# An outer electron dives towards the nucleus

In a model atom with 60 protons, the outermost electron moves through a smooth, spherical cloud that stands for the other 59 electrons. Follow it inwards as if it were a classical particle. Its total energy $E$ stays fixed, so its kinetic energy is $E-V$, where $V$ is its potential energy at that distance.

The solid magenta curve shows this kinetic energy. The dashed green curve shows what the electron would have at the same $E$ if the cloud were removed and the 60 protons sat at a point. Energies are in rydbergs (1 Ry = 13.6 eV), distances in Bohr radii $a_0$.

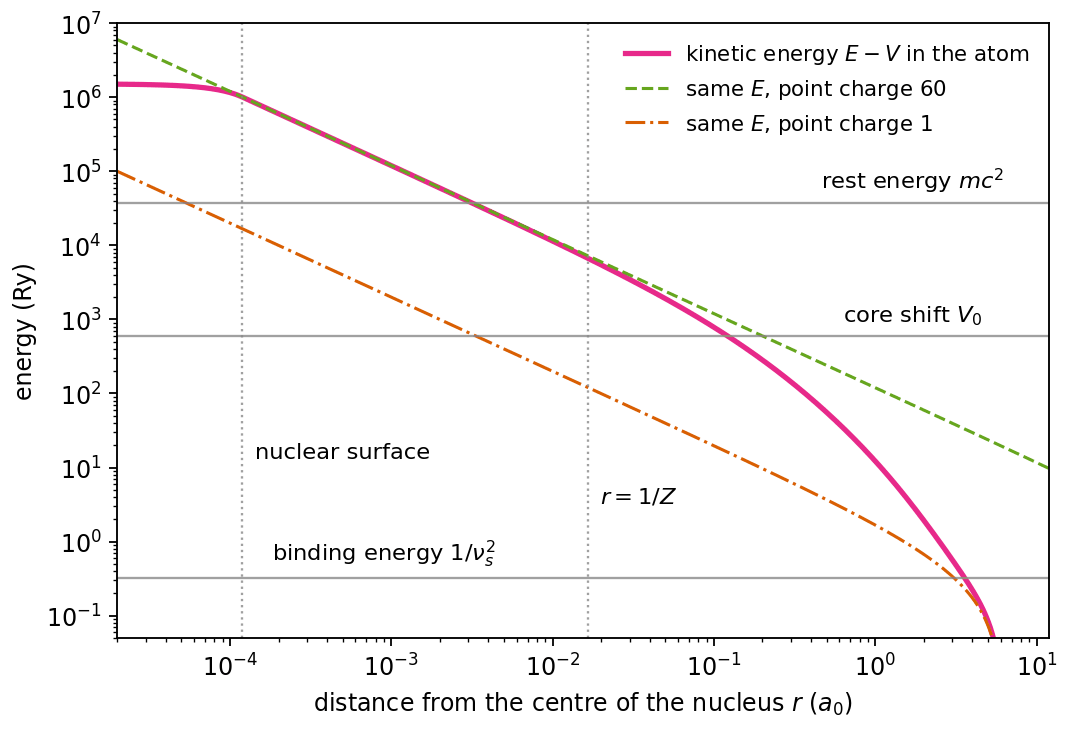

**Question.** The electron travels from $r=1\,a_0$ in to the nuclear surface. What happens to the difference in rydbergs, green minus magenta, on the way?

**A.** It shrinks towards zero, because the electron leaves the cloud behind.

**B.** It grows towards a finite limit, because the cloud repels the electron all the way in, but with a limited force over a limited distance.

**C.** It stays the same throughout, because the cloud's total charge is fixed.

**D.** It keeps growing in proportion to the green energy, because the cloud cancels a fixed fraction of the nuclear charge.

## Answer: B

Read both curves at two distances. At $1\,a_0$ the difference is about $120-12\approx110$ Ry. At $0.1\,a_0$ it is about $1200-800=400$ Ry. The curves have moved closer together on the page while the difference has grown almost fourfold: on a logarithmic axis, vertical spacing shows a ratio.

The difference is the energy cost of being repelled by the cloud. Only the part of the cloud closer to the centre than the electron gives a net push, and that part dwindles during the dive. So the push never soars as the pull of a point charge does, and the distance left to travel runs out: the last $0.01\,a_0$ adds less than 30 Ry. The cost approaches the height of the line marked "core shift $V_0$", about 600 Ry.

Now go to the point where magenta crosses the rest-energy line and compare the heights of the two horizontal lines. The shift is less than 2% of the kinetic energy there, so the curves look merged.

**Why the others fail**

- **A** confuses force with energy. The cloud's force becomes negligible beside the nuclear pull, but the work already done against it still counts.
- **C** fails on the two readings above. The total charge is fixed, but the share of it closer to the nucleus than the electron changes during the dive.
- **D** would keep green and magenta a constant vertical distance apart, as the green and orange lines are over most of the left half. Instead, magenta climbs to meet green: the fraction cancelled falls as the electron gets deeper.